# Saddle-point avoidance: escape with a slow solvent coordinate

A solute isomerises along a coordinate $x$ that is coupled to a collective solvent coordinate $y$. Both are dimensionless and overdamped, with constant diffusion coefficients $D_x$ and $D_y$ whose ratio is $\varepsilon=D_y/D_x$. Let $\beta=1/k_BT$ and write the probability density as $P=f\,e^{-\beta V}/Z$, where $Z$ is the integral of $e^{-\beta V}$ over the reactant half-plane $y<0$. The Smoluchowski equation is

$$\partial_tP=-\nabla\cdot\mathbf j,\qquad \mathbf j=-\frac{e^{-\beta V}}{Z}\,\bigl(D_x\,\partial_xf,\;D_y\,\partial_yf\bigr).\tag{1}$$

The potential is a double well joined to the solvent by a spring:

$$V(x,y)=U(x)+\frac{\kappa}{2}(y-x)^2,\qquad U(x)=E_b(1-x^2)^2,\qquad \kappa=4gE_b .\tag{2}$$

We take the coupling $g>1/4$ and put $b=\beta E_b$. The rate constant $k$ is defined by the steady state on the strip $-1\le y\le1$, with equilibrium ($f=1$) on the line $y=-1$, absorption ($f=0$) on the line $y=1$, and no current at $|x|\to\infty$. Then $k=\int j_y\,dx$, which has the same value on every line of constant $y$. Double integrals run over this strip. The sign $\simeq$ marks the leading term of Laplace's method for $b\to\infty$ at fixed $g$.

## Problem 1. The landscape and its memory friction

Find the stationary points of $V$, their Hessians and $Z$. Then eliminate $y$ from the Langevin equations and interpret the sign of $V_{xx}=\partial_x^2V$ at the saddle.

**Solution.** The condition $\partial_yV=0$ gives $y=x$, and $\partial_xV=0$ then gives $U'(x)=0$. The reactant and product minima lie at $(-1,-1)$ and $(1,1)$ with $V=0$. The saddle lies at the origin with $V=E_b$. The Hessians at a minimum and at the saddle are

$$H_m=4E_b\begin{pmatrix}g+2&-g\\-g&g\end{pmatrix},\qquad H_s=4E_b\begin{pmatrix}g-1&-g\\-g&g\end{pmatrix},$$

with $\det H_m=32gE_b^2$ and $\det H_s=-16gE_b^2$. The Gaussian integral around the reactant minimum is

$$Z\simeq\frac{2\pi}{\beta\sqrt{\det H_m}}=\frac{\pi}{2b\sqrt{2g}}.\tag{3}$$

On the line $y=1$ we have $\partial_xV=4E_b(x-1)(x^2+x+g)$. For $g>1/4$ the last factor has no real root, so the product state is the single minimum on that line. By the symmetry $V(-x,-y)=V(x,y)$, the reactant state is the single minimum on $y=-1$. The two boundaries therefore identify the two isomers.

With friction coefficients $\zeta_i=k_BT/D_i$ and thermal noises $\xi_i$, the Langevin equations are

$$\zeta_x\dot x=-U'(x)-\kappa(x-y)+\xi_x,\qquad \zeta_y\dot y=\kappa(x-y)+\xi_y .$$

The extension of the spring obeys $d(x-y)/dt=\dot x-(x-y)/\tau-\xi_y/\zeta_y$ with $\tau=\zeta_y/\kappa$. Integrating from the remote past and collecting the noise terms in $\xi$ gives

$$\zeta_x\dot x+\int_{-\infty}^{t}\kappa\,e^{-(t-t')/\tau}\,\dot x(t')\,dt'=-U'(x)+\xi(t).$$

The solvent acts as a memory friction with relaxation time $\tau$. With the solute time $\tau_x=\zeta_x/4E_b$,

$$\tau_x=\frac{1}{4bD_x},\qquad \tau=\frac{1}{4gbD_y},\qquad \varepsilon=\frac{\tau_x}{g\tau}.\tag{4}$$

At the saddle $V_{xx}=\kappa-|U''(0)|=4E_b(g-1)$. For $g>1$ a solvent frozen at $y=0$ holds the solute at $x=0$. For $g<1$ the spring is weaker than the curvature of the barrier, and the solute slides off while the solvent stands still.

## Problem 2. Langer's rate for a slow solvent

For $b\to\infty$ at fixed $g$ and $\varepsilon$, Langer's formula gives the rate as

$$k_L=\frac{\lambda}{2\pi}\sqrt{\frac{\det H_m}{|\det H_s|}}\;e^{-\beta E_b},$$

where $-\lambda$ is the negative eigenvalue of $\beta\,\mathrm{diag}(D_x,D_y)\,H_s$. Evaluate $k_L$ and find its behaviour as $\varepsilon\to0$.

**Solution.** Put $\lambda=\mu/\tau_x$. The characteristic equation is $(\mu+g-1)(\mu+\varepsilon g)=\varepsilon g^2$, or

$$\mu+\frac{g\mu}{\mu+\varepsilon g}=1 .$$

This is the overdamped Grote–Hynes equation, since the second term is $\lambda/4E_b$ times the Laplace transform $\kappa/(\lambda+1/\tau)$ of the memory kernel. That term is smaller than $g$, so $\mu>1-g$. The positive root and the rate are

$$\mu=\tfrac12\Bigl[1-g-\varepsilon g+\sqrt{(1-g-\varepsilon g)^2+4\varepsilon g}\Bigr],\qquad k_L=\frac{2\sqrt2}{\pi}\,b\,\mu\,D_x\,e^{-b}.\tag{5}$$

As $\varepsilon\to0$, the root behaves as $\varepsilon g/(g-1)$ for $g>1$ and tends to $1-g$ for $g<1$. Hence

$$k_L\to\begin{cases}\dfrac{2\sqrt2}{\pi}\,\dfrac{gb}{g-1}\,D_y\,e^{-b},& g>1,\\[2ex] k_L^0=\dfrac{2\sqrt2}{\pi}\,(1-g)\,b\,D_x\,e^{-b},& g<1.\end{cases}\tag{6}$$

For $V_{xx}>0$ Langer's rate vanishes in proportion to $D_y$. For $V_{xx}<0$ it levels off at the plateau $k_L^0$, which does not contain $D_y$, although $y$ has to travel from $-1$ to $1$ to complete the reaction.

## Problem 3. An upper bound proportional to $D_y$

Define the free energy of the solvent coordinate by

$$e^{-\beta F(y)}=\int_{-\infty}^{\infty}e^{-\beta V(x,y)}\,dx .\tag{7}$$

Show that $k$ cannot exceed the rate of one-dimensional diffusion on $F(y)$.

**Solution.** For a function $\phi$ on the strip let

$$\mathcal D[\phi]=\frac1Z\iint e^{-\beta V}\bigl[D_x(\partial_x\phi)^2+D_y(\partial_y\phi)^2\bigr]\,dx\,dy .$$

For the steady solution $f$ we have $\nabla\cdot\mathbf j=0$, and (1) gives $\mathcal D[f]=-\iint\nabla\cdot(f\mathbf j)\,dx\,dy$. By the divergence theorem this is the flux through the line on which $f=1$, so $\mathcal D[f]=k$.

Any other function with the same boundary values is $\phi=f+\eta$, with $\eta=0$ on both lines. The cross term in $\mathcal D[f+\eta]$ is $-2\iint\nabla\cdot(\eta\,\mathbf j)\,dx\,dy=0$. Therefore $\mathcal D[\phi]=k+\mathcal D[\eta]\ge k$.

Now choose $\phi$ independent of $x$, which describes a solute in equilibrium at each value of $y$. The integration over $x$ gives $\mathcal D[\phi]=(D_y/Z)\int e^{-\beta F}\phi'^2\,dy$. The Cauchy–Schwarz inequality states that

$$1=\Bigl(\int_{-1}^1\phi'\,dy\Bigr)^2\le\int_{-1}^1e^{-\beta F}\phi'^2\,dy\int_{-1}^1e^{\beta F}\,dy ,$$

with equality for $\phi'\propto e^{\beta F}$. This best choice yields

$$k\le k_F=\frac{D_y}{Z\displaystyle\int_{-1}^{1}e^{\beta F(y)}\,dy}.\tag{8}$$

Since $Z=\int_{-\infty}^0e^{-\beta F}dy$, the right-hand side is Kramers' overdamped flux-over-population rate on $F(y)$. The bound holds for every $b$ and $\varepsilon$.

At fixed $b$ and $D_x$, the rate $k_F$ vanishes with $D_y$ while the plateau $k_L^0$ stays finite. For $V_{xx}<0$, Langer's formula therefore violates (8) once the solvent is slow enough.

## Problem 4. The effective barrier

Evaluate $k_F$ for high barriers, for both signs of $V_{xx}$ at the saddle.

**Solution.** Split the potential as

$$V(x,y)=V(x,0)-\kappa xy+\tfrac12\kappa y^2,\qquad V(x,0)=E_b\bigl[1-2(1-g)x^2+x^4\bigr].$$

For $0<y<1$ the term $-\kappa xy$ places the lowest minimum $x_m(y)$ at positive $x$. The derivative $\partial_xV$ is negative for $0<x\le y$ and positive for $x\ge1$, so $y<x_m<1$. The energy of this minimum has the slope $\kappa(y-x_m)<0$. By symmetry it peaks at $y=0$, and the neighbourhood of $y=0$ dominates the integral in (8).

*The case $g>1$.* The profile $V(x,0)$ has a single minimum, at the saddle. Integrating the quadratic form of $H_s$ over $x$ gives

$$e^{-\beta F}\simeq\sqrt{\frac{\pi}{2(g-1)b}}\;\exp\Bigl(-b+\frac{2gb\,y^2}{g-1}\Bigr),\qquad\int_{-1}^1e^{\beta F}dy\simeq\frac{g-1}{\sqrt g}\,e^{b}.$$

Inserting this and (3) in (8) reproduces the first line of (6). Diffusion on $F$ and Langer's slow limit agree, and the barrier is $E_b$.

*The case $g<1$.* The profile $V(x,0)$ is a double well, and the saddle is the top of the ridge between its minima. These lie at $x=\pm x_0$ with $x_0=\sqrt{1-g}$, and have the curvature $8(1-g)E_b$ and the energy

$$E_{\rm eff}=g(2-g)E_b,\qquad E_b-E_{\rm eff}=(1-g)^2E_b>0 .\tag{9}$$

A small displacement $y$ shifts the two well energies by $\mp\kappa x_0y$. It changes their Boltzmann weights on the scale

$$\ell=\frac{1}{\beta\kappa x_0}=\frac{1}{4gb\sqrt{1-g}} .$$

For $y$ of order $\ell$, the term $\beta\kappa y^2/2$ is of order $1/b$. The variation of $\beta\kappa xy$ across a well, whose width is of order $b^{-1/2}$, is of order $b^{-1/2}$. Both drop out of the leading term. Adding the two Gaussian integrals, and writing $p_+(y)$ for the equilibrium weight of $x>0$ at given $y$, we find

$$e^{-\beta F}\simeq\sqrt{\frac{\pi}{(1-g)b}}\;e^{-\beta E_{\rm eff}}\cosh\frac y\ell,\qquad p_+(y)\simeq\frac12\Bigl(1+\tanh\frac y\ell\Bigr).\tag{10}$$

The top of $F$ is thus a cusp, rounded over the width $\ell$, at which the two wells exchange stability. With $\int_{-\infty}^\infty du/\cosh u=\pi$,

$$\int_{-1}^1e^{\beta F}dy\simeq\frac{1}{4g}\sqrt{\frac\pi b}\;e^{\beta E_{\rm eff}},$$

and (3) and (8) give

$$k_F\simeq4\Bigl(\frac{2gb}{\pi}\Bigr)^{3/2}D_y\,e^{-\beta E_{\rm eff}}.\tag{11}$$

The exponent contains the energy of the wells on the line $y=0$, which lies below the energy of the saddle.

## Problem 5. A lower bound, and the slow limit

Let $p(x|y)=e^{-\beta(V-F)}$ be the equilibrium density of $x$ at given $y$, and let $C(x|y)=\int_{-\infty}^xp(x'|y)\,dx'$. Use the trial current $\mathbf i=(-\partial_yC,\;p)$ to bound $k$ from below. Show that $k/k_F\to1$ as $\varepsilon\to0$.

**Solution.** Because $\partial_xC=p$, the trial current has zero divergence. It vanishes at $|x|\to\infty$, where $C$ tends to 0 or 1, and it carries unit flux through each line of constant $y$. Define the resistance of a current by

$$\mathcal R[\mathbf i]=Z\iint e^{\beta V}\Bigl(\frac{i_x^2}{D_x}+\frac{i_y^2}{D_y}\Bigr)dx\,dy .$$

The true current, scaled to unit flux, has $\mathcal R[\mathbf j/k]=\mathcal D[f]/k^2=1/k$. The difference $\boldsymbol\delta=\mathbf i-\mathbf j/k$ has zero divergence and carries no net flux. By (1), the cross term in $\mathcal R[\mathbf j/k+\boldsymbol\delta]$ is

$$-\frac2k\iint\boldsymbol\delta\cdot\nabla f\,dx\,dy=\frac2k\int\delta_y(x,-1)\,dx=0 .$$

Hence $\mathcal R[\mathbf i]=1/k+\mathcal R[\boldsymbol\delta]$.

We can also evaluate $\mathcal R[\mathbf i]$ directly. Since $e^{\beta V}p^2=e^{\beta F}p$ and $p$ is normalised, its $y$ part is $1/k_F$. Its $x$ part defines a second rate,

$$\frac1{k_x}=\frac{Z}{D_x}\iint e^{\beta V}(\partial_yC)^2\,dx\,dy .\tag{12}$$

The integral converges because $\partial_yC$ falls off at large $|x|$ like $e^{-\beta V}$ times a power. The rate $k_x$ is proportional to $D_x$ and independent of $D_y$. Equating the two expressions for $\mathcal R[\mathbf i]$ gives

$$\frac1k+\mathcal R[\boldsymbol\delta]=\frac1{k_F}+\frac1{k_x}.\tag{13}$$

As $\mathcal R[\boldsymbol\delta]\ge0$, this and (8) enclose the rate:

$$k_{\rm low}\equiv\frac{k_F}{1+k_F/k_x}\;\le\;k\;\le\;k_F .\tag{14}$$

The ratio $k_F/k_x$ is proportional to $\varepsilon$, so $k/k_F\to1$ as $\varepsilon\to0$ at fixed $b$.

The current converges as well. From (13) and $k\le k_F$ we have $\mathcal R[\boldsymbol\delta]\le1/k_x$, and the $y$ part of this inequality reads

$$Z\iint e^{\beta V}\Bigl(\frac{j_y}{k}-p\Bigr)^2dx\,dy\le\frac{D_y}{k_x}\propto\varepsilon .\tag{15}$$

In the slow limit the current along $y$ is distributed over $x$, in the mean-square sense, according to the equilibrium density in both wells. Neither (14) nor (15) uses the symmetry of $V$.

## Problem 6. How slow is slow?

For $1/4<g<1$ and high barriers, evaluate $k_x$. Find the range of $\varepsilon$ in which (11) gives the rate, and the range in which Langer's formula violates the upper bound.

**Solution.** The factor $e^{\beta V}$ in (12) peaks on the ridge between the wells. Around the ridge, $C$ is to leading order the equilibrium weight of the left well.

To locate the dominant $y$, take $y>0$. Let the shallow well, the ridge and the deep well lie at $x_l<x_r<0<x_m$, with energies $V_l$, $V_r$ and $V_m$. Up to powers of $b$, $|\partial_yC|$ on the ridge is $e^{-\beta(V_l-V_m)}$, so the integrand there is $e^{\beta(V_r-2V_l+2V_m)}$. The energy in this exponent equals $E_b$ at $y=0$ and has the slope

$$\kappa\,(y-x_r+2x_l-2x_m)<0,$$

because $x_m>y$ and $x_l<x_r<0$. Where $\partial_yC$ is not set by transfer between the wells, it has the exponential order of $p$. There the integrand has the order of $e^{\beta F}p$, at most $e^{\beta E_{\rm eff}}$. The origin therefore dominates. Near it $C\simeq1-p_+$, so $\partial_yC\simeq-p_+'(y)$, and the integral factorises into

$$\int(p_+')^2dy\simeq\frac1{4\ell}\int_{-\infty}^\infty\frac{du}{\cosh^4u}=\frac1{3\ell},\qquad\int_{\rm ridge}e^{\beta V(x,0)}dx\simeq\sqrt{\frac{\pi}{2(1-g)b}}\;e^{b}.$$

With (3) this gives

$$k_x\simeq\frac{3}{\pi^{3/2}}\sqrt{\frac bg}\;D_x\,e^{-b}.\tag{16}$$

Write $k_F/k_x=\varepsilon/\varepsilon_*$. Then (11), (14) and (16) yield

$$\frac{1}{1+\varepsilon/\varepsilon_*}\le\frac{k}{k_F}\le1,\qquad\varepsilon_*\simeq\frac{3}{8\sqrt2\,g^2b}\;e^{-\beta(E_b-E_{\rm eff})}.\tag{17}$$

Langer's rate exceeds its plateau, because $\mu>1-g$. It therefore violates (8) whenever $k_F<k_L^0$, that is, for $\varepsilon<\varepsilon_L$ with

$$\varepsilon_L\simeq\frac{(1-g)\sqrt\pi}{4g^{3/2}\sqrt b}\;e^{-\beta(E_b-E_{\rm eff})}.\tag{18}$$

The two thresholds share their exponential factor and differ by the ratio $\varepsilon_L/\varepsilon_*\simeq\frac23(1-g)\sqrt{2\pi gb}$.

To interpret $\varepsilon_*$, apply Kramers' overdamped formula to the double well $V(x,0)$. The solute hops between its wells at the rate $k_0\simeq(2\sqrt2/\pi)(1-g)\,bD_x\,e^{-\beta(E_b-E_{\rm eff})}$, and therefore

$$\frac{\varepsilon}{\varepsilon_*}\simeq\frac{2}{3\pi}\,\frac{D_y}{k_0\ell^2}.$$

The condition $\varepsilon\ll\varepsilon_*$ says that the solute hops many times during the time $\ell^2/D_y$ in which the solvent diffuses across the top of $F$.

This is the Berezhkovskii–Zitserman result for the symmetric potential (2). **If $V_{xx}<0$ at the saddle, $\beta E_{\rm eff}$ and $\beta(E_b-E_{\rm eff})$ are large, and $\varepsilon\ll\varepsilon_*$, then escape is diffusion on $F(y)$, with $k\propto D_y\,e^{-\beta E_{\rm eff}}$ and $E_{\rm eff}<E_b$.** Up to powers of $b$, this law replaces Langer's below $D_y/D_x\sim e^{-\beta(E_b-E_{\rm eff})}$. In that range the rate is smaller than Langer's in spite of the lower barrier, since $k_F/k_L^0=\varepsilon/\varepsilon_L$.

## Problem 7. Where the current crosses the ridge

Keep $1/4<g<1$ and make the isomers unequal by adding a term $hy$ to $V$, with $|h|<\kappa x_0$. Find where the net current crosses the ridge in the slow limit, and compare this place with the saddle.

**Solution.** The added term changes $F$ to $F+hy$ and cancels from $p(x|y)$, so $p_+(y)$ is unchanged. By (10), the slope of $F+hy$ near the origin is $h-\kappa x_0\tanh(y/\ell)$ to leading order. It changes sign because $|h|<\kappa x_0$, so the barrier between the isomers stays at $y$ of order $\ell$. By (15), the half-line $x>0$ carries the flux $k\,p_+(y)$ in the slow limit. Apply conservation of probability to the region $x>0$, $y_1<y<y_2$. The net flux that enters it through $x=0$ is $k\,[p_+(y_2)-p_+(y_1)]$. By (10), the crossing is distributed along $y$ with the density

$$p_+'(y)\simeq\frac{1}{2\ell\cosh^2(y/\ell)} .$$

For any bias with $|h|<\kappa x_0$, the current crosses the ridge within a few $\ell$ of the origin, where the two wells are equally deep.

For $h=0$ the origin is the saddle. The resistance $1/k_F$ nevertheless arises away from it, since its integrand $e^{\beta F}p$ peaks at $(\pm x_0,0)$.

For $h\ne0$ the stationary points obey $x-y=h/\kappa$ and $U'(x)=-h$. Label the bias by the position $x=s$ of the saddle, so that $h=4E_b\,s(1-s^2)$. At the saddle $V_{xx}=4E_b(3s^2-1+g)$, which is negative under the premise $3s^2<1-g$. The solvent coordinate $y_s$ of the saddle, and the height $\Delta$ of the origin above the saddle, are

$$y_s=-\frac{s\,(1-g-s^2)}{g},\qquad\Delta=E_b\,s^2\Bigl[\frac{2(1-s^2)^2}{g}-2+3s^2\Bigr].\tag{19}$$

The premise gives $g<1-3s^2<(1-s^2)^2$, so $y_s\neq0$ and $\Delta>0$. As $b$ grows at fixed $s$, the width $\ell$ shrinks while $y_s$ stays fixed. The current then passes the ridge many widths away from the saddle, at a higher energy. This is saddle-point avoidance.

The bias also separates the two thresholds. Let $h$ be small enough that $(\pm x_0,0)$ and the origin still dominate the integrals in (8) and (12). The added term vanishes at these points, so $\varepsilon_*$ keeps the exponential factor $e^{-\beta(1-g)^2E_b}$. The saddle, however, now lies $(1-g)^2E_b-\Delta$ above the points $(\pm x_0,0)$, and this difference sets the exponent of $\varepsilon_L$. Up to powers of $b$, Langer's formula violates the upper bound already at a value of $\varepsilon$ that is $e^{\beta\Delta}$ times the value below which (14) fixes $k$ at $k_F$.

## Problem 8. Isomerisation in supercooled propylene carbonate

Represent a solute in supercooled propylene carbonate by the symmetric model (2), with a single solvent relaxation time. All parameters are assumed values for a model supercooled liquid, and the results belong to this model and not to propylene carbonate itself.

Assume $E_b$ = 35 kJ/mol, $g$ = 0.4 and $\tau_x$ = 1 ps, each independent of temperature. For the solvent assume

$$\tau=\tau_0\exp\frac{B}{T-T_0},$$

with $\tau_0$ = 0.1 ps, $B$ = 800 K and $T_0$ = 130 K. Energies are molar, so $\beta=1/RT$.

(a) Compare Langer's rate with the bounds (14) from 220 K down to 170 K, and find the temperatures at which $\varepsilon=\varepsilon_L$ and $\varepsilon=\varepsilon_*$.

(b) Find the Arrhenius activation energy of $k_F$ at 170 K.

(c) For an assumed bias $s$ = 0.1, compare the crossing point in the slow limit with the saddle at 170 K.

**Solution.** (a) Since $g<1$, the saddle has $V_{xx}<0$. Equation (9) gives $E_{\rm eff}$ = 22.4 kJ/mol, which is 12.6 kJ/mol below the saddle. Over the temperature range $b$ rises from 19.1 to 24.8. Using (4) in (5), (11) and (16), we obtain

$$k_L=\frac{\mu\,e^{-b}}{\sqrt2\,\pi\tau_x},\qquad k_F\simeq\frac{2}{\pi\tau}\sqrt{\frac{2gb}{\pi}}\;e^{-\beta E_{\rm eff}},\qquad k_x\simeq\frac{3\,e^{-b}}{4\pi^{3/2}\sqrt{gb}\;\tau_x}.$$

The table is computed from these high-barrier forms. At 180 K, numerical quadrature of (8) with the full $F(y)$ and $Z$ gives 0.953 times the high-barrier value of $k_F$.

| $T$ (K) | $\tau$ (s) | $\varepsilon/\varepsilon_*$ | $k_L$ (s⁻¹) | $k_{\rm low}$ (s⁻¹) | $k_F$ (s⁻¹) |
|---|---|---|---|---|---|
| 220 | 7.25 × 10⁻¹⁰ | 39.0 | 663 | 233 | 9310 |
| 200 | 9.19 × 10⁻⁹ | 6.75 | 97.6 | 29.2 | 226 |
| 190 | 6.17 × 10⁻⁸ | 1.58 | 32.2 | 6.61 | 17.0 |
| 180 | 8.89 × 10⁻⁷ | 0.180 | 9.42 | 0.468 | 0.553 |
| 170 | 4.85 × 10⁻⁵ | 0.00573 | 2.38 | 0.00429 | 0.00432 |

In the first two rows Langer's rate lies between the bounds. In the last three it exceeds the upper bound. Inserting $\varepsilon=\tau_x/g\tau$ in (18) and (17) and solving for the temperature gives $\varepsilon=\varepsilon_L$ at 194 K and $\varepsilon=\varepsilon_*$ at 188 K.

The temperature runs from 170 K to 220 K in the plot of the high-barrier forms of $k_L$, $k_F$ and $k_{\rm low}$, with $E_b$ = 35 kJ/mol, $g$ = 0.4 and $\tau_x$ = 1 ps held fixed and $\tau$ following the assumed law. On cooling, the upper bound falls faster than Langer's rate and drops below it at 194 K. Below 188 K, where the bounds differ by a factor of 2, they close in and fix $k$ at $k_F$, while Langer's rate lies ever further above them.

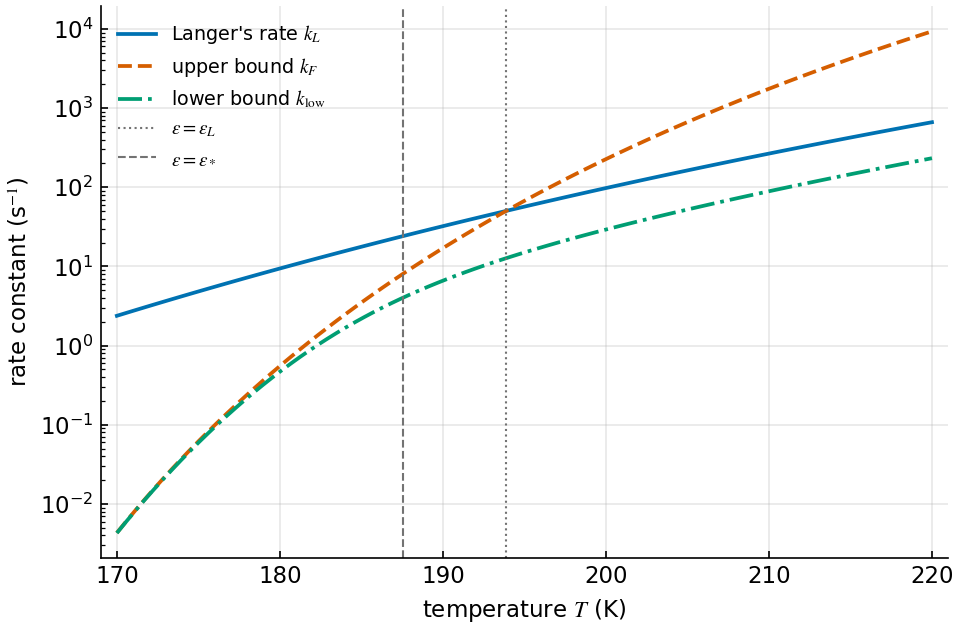

At 170 K the high-barrier forms give a relative gap between the bounds of $k_F/k_x$ = 0.57 per cent. Quadrature of (8) at this temperature gives $k_F$ = 0.00413 s⁻¹, which is 0.955 times the tabulated value. Langer's rate exceeds this upper bound by a factor of 580.

(b) Since $k_F\propto\tau^{-1}T^{-1/2}e^{-E_{\rm eff}/RT}$,

$$E_a=-R\,\frac{d\ln k_F}{d(1/T)}=E_{\rm eff}-\frac{RT}{2}+\frac{RB\,T^2}{(T-T_0)^2}.$$

At 170 K this is 142 kJ/mol, larger than $E_b$, because the last term carries the temperature dependence of the solvent relaxation. That term is absent for the product $k_F\tau$, whose activation energy is $E_{\rm eff}-RT/2$ = 21.7 kJ/mol, smaller than $E_b$.

(c) Equation (19) places the saddle at $y_s$ = −0.147, while the crossing is centred on $y=0$ with the width $\ell$ = 0.0326. The saddle is 4.5 widths away from the centre. By Problem 7, the fraction of the net current that crosses $x=0$ at $y<y_s$ in the slow limit is $p_+(y_s)-p_+(-1)$. It is smaller than $p_+(y_s)$, for which quadrature of $p(x|y_s)$ over $x>0$ gives 1.5 × 10⁻⁴. In this limit the model solute isomerises at the solvent configuration that makes its two wells equally deep, away from the saddle, and at a rate proportional to $1/\tau$.